# Throttling saturated phosphine vapour: a wrong attempt and its repair

**Problem.** Saturated phosphine vapour at $P_1$ = 35 bar passes a regulator that lowers its pressure by $\delta$ = 1 bar. Does liquid form? The flow is steady and adiabatic, with no shaft work and no change of kinetic or potential energy, so the enthalpy is conserved. The outlet is in phase equilibrium.

**Model.** Phosphine is represented by a Berthelot fluid with assumed critical constants $T_c$ = 325 K and $P_c$ = 65 bar and an assumed constant ideal-gas isochoric heat capacity $c_0$ = 3.5 $R$. All results belong to this model. Quantities are molar, and g and l label saturated vapour and liquid.

$$P=\frac{RT}{v-b}-\frac{a}{Tv^2},\qquad a=\frac{27R^2T_c^3}{64P_c},\qquad b=\frac{RT_c}{8P_c}.$$

Write $P_T=(\partial P/\partial T)_v$ and $P_v=(\partial P/\partial v)_T$. Integrating $(\partial u/\partial v)_T=TP_T-P$ gives the enthalpy, and from it the isobaric heat capacity and the Joule–Thomson coefficient $\mu_{JT}=(\partial T/\partial P)_h$:

$$h=c_0T-\frac{2a}{Tv}+Pv,\qquad c_p=c_0+\frac{2a}{T^2v}-\frac{TP_T^2}{P_v},\qquad \mu_{JT}=-\frac{v+TP_T/P_v}{c_p}.\tag{1}$$

Coexistence requires equal pressures and Maxwell's equal areas:

$$P(T,v_l)=P(T,v_g)=P_{sat},\qquad \int_{v_l}^{v_g}P\,dv=P_{sat}(v_g-v_l).\tag{2}$$

At $P_1$, the numerical solution is $T_1$ = 299.0 K, $v_g$ = 497 cm³/mol and $v_l$ = 85.8 cm³/mol. The latent heat is $L=h_g-h_l$ = 11.4 kJ/mol. The vapour has $c_p$ = 83.3 J/(mol K) and $\mu_{JT}$ = 1.62 K/bar.

## Wrong attempt

**Line 1.** To first order, the vapour cools by $\mu_{JT}\delta$ = 1.62 K.

**Line 2.** The saturation temperature falls with the slope $\sigma_{id}=RT_1^2/(LP_1)$ = 1.87 K/bar.

**Line 3.** Since $\mu_{JT}<\sigma_{id}$, the vapour cools less than its dew point does.

**Wrong answer.** The outlet is dry and superheated by $(\sigma_{id}-\mu_{JT})\delta$ = 0.25 K.

## The symptom

The answer violates the energy balance. Because $c_p>0$, superheated vapour at the outlet pressure $P_2=P_1-\delta$ must have $h>h_g(P_2)$. Equations (1) and (2) give

- $h=h_g(P_1)$ = 8.371 kJ/mol for the stream;
- $h_g(P_2)$ = 8.414 kJ/mol for saturated vapour at the outlet.

The stream is 44 J/mol short of being dry saturated vapour, so it cannot be superheated.

## The faulty line

Line 2 replaces $v_g-v_l$ by $RT/P$ in Clapeyron's equation. The slope of the saturation curve is

$$\sigma=\frac{dT_{sat}}{dP}=\frac{T(v_g-v_l)}{L}=\sigma_{id}\,\Delta Z,\qquad \Delta Z=\frac{P(v_g-v_l)}{RT}.\tag{3}$$

The replacement sets $\Delta Z=1$. At $T_1/T_c$ = 0.920, however, the compressibility factor $Z=Pv/RT$ is 0.700 for the vapour and 0.121 for the liquid, so $\Delta Z$ = 0.579.

The error grows without bound towards the critical point, where $L\to0$ and $\sigma_{id}$ diverges. Differentiating the area rule in (2) shows that $1/\sigma$ is the mean of $P_T$ between $v_l$ and $v_g$. Both volumes tend to $3b$, where $P_T=7P_c/T_c$, so $\sigma$ tends to the finite value $T_c/(7P_c)$ = 0.714 K/bar.

## Mended derivation

For the vapour, $dh=c_p\,(dT-\mu_{JT}\,dP)$. Along saturation $dT=\sigma\,dP$, hence

$$\frac{dh_g}{dP}=c_p\,(\sigma-\mu_{JT}).\tag{4}$$

The outlet contains liquid if and only if $h_g(P_1)<h_g(P_2)$. Its liquid mole fraction $x$ then follows from $h_g(P_1)=h_g(P_2)-xL(P_2)$:

$$x=\frac{h_g(P_2)-h_g(P_1)}{L(P_2)}=\frac{c_p(\mu_{JT}-\sigma)}{L}\,\delta+O(\delta^2).\tag{5}$$

Below the critical point $c_p$ and $L$ are positive. Wherever $dh_g/dP\neq0$, a sufficiently small drop therefore produces liquid if and only if

$$\boxed{\mu_{JT}>\frac{dT_{sat}}{dP}\quad\Longleftrightarrow\quad\frac{dh_g}{dP}<0.}$$

The boundary $\mu_{JT}=\sigma$ is a stationary point of $h_g$. In the model it is a maximum, at 14.3 bar and 269 K. Near this maximum, a drop that starts at or below its pressure leaves the vapour dry, and a drop that both starts and ends above its pressure produces liquid.

At $P_1$, equation (3) gives $\sigma$ = 1.08 K/bar, which is less than $\mu_{JT}$. **Liquid forms.** The first-order term of (5) gives $x$ = 0.39 %, and the full enthalpy balance gives 0.37 %.

## Size of the error

| Quantity | Wrong attempt | Mended |
|---|---|---|
| Saturation slope at $P_1$ (K/bar) | 1.87 | 1.08 |
| $dh_g/dP$ from (4) (J mol⁻¹ bar⁻¹) | 21.0 | −44.5 |
| Outlet temperature (K) | 297.4 | 297.9 |
| Liquid mole fraction (%) | 0 | 0.37 |

The slip overstates the slope by the factor $1/\Delta Z$ = 1.73, or by 73 %. It turns a wet outlet into a dry one when $\sigma<\mu_{JT}<\sigma_{id}$, that is, when $\Delta Z<\sigma/\mu_{JT}<1$. Here $\sigma/\mu_{JT}$ = 0.670 lies in that interval, so the slip reverses the sign of $dh_g/dP$ and with it the verdict.

The plot below follows $\mu_{JT}$ of the saturated vapour and the two slopes along the model's saturation curve, with points marking their values at $P_1$ = 35 bar. The mended slope $\sigma$ crosses $\mu_{JT}$ at 14.3 bar, the maximum of $h_g$, and at higher pressures it lies below $\mu_{JT}$, so a small drop produces liquid. The wrong slope $\sigma_{id}$ stays above $\mu_{JT}$ over the whole range shown and would predict a dry outlet throughout.

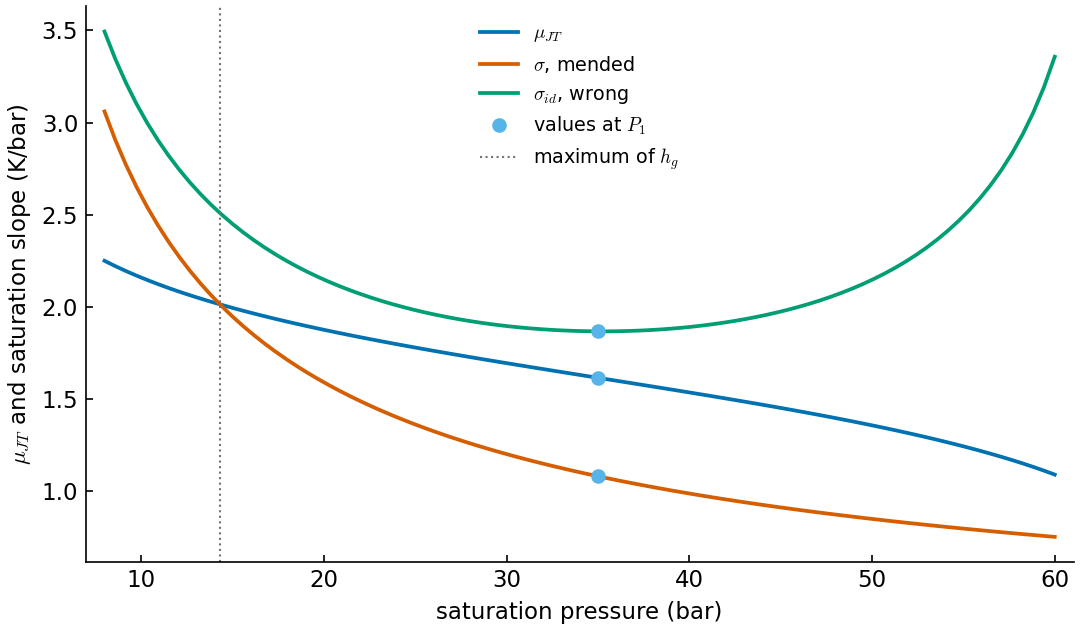

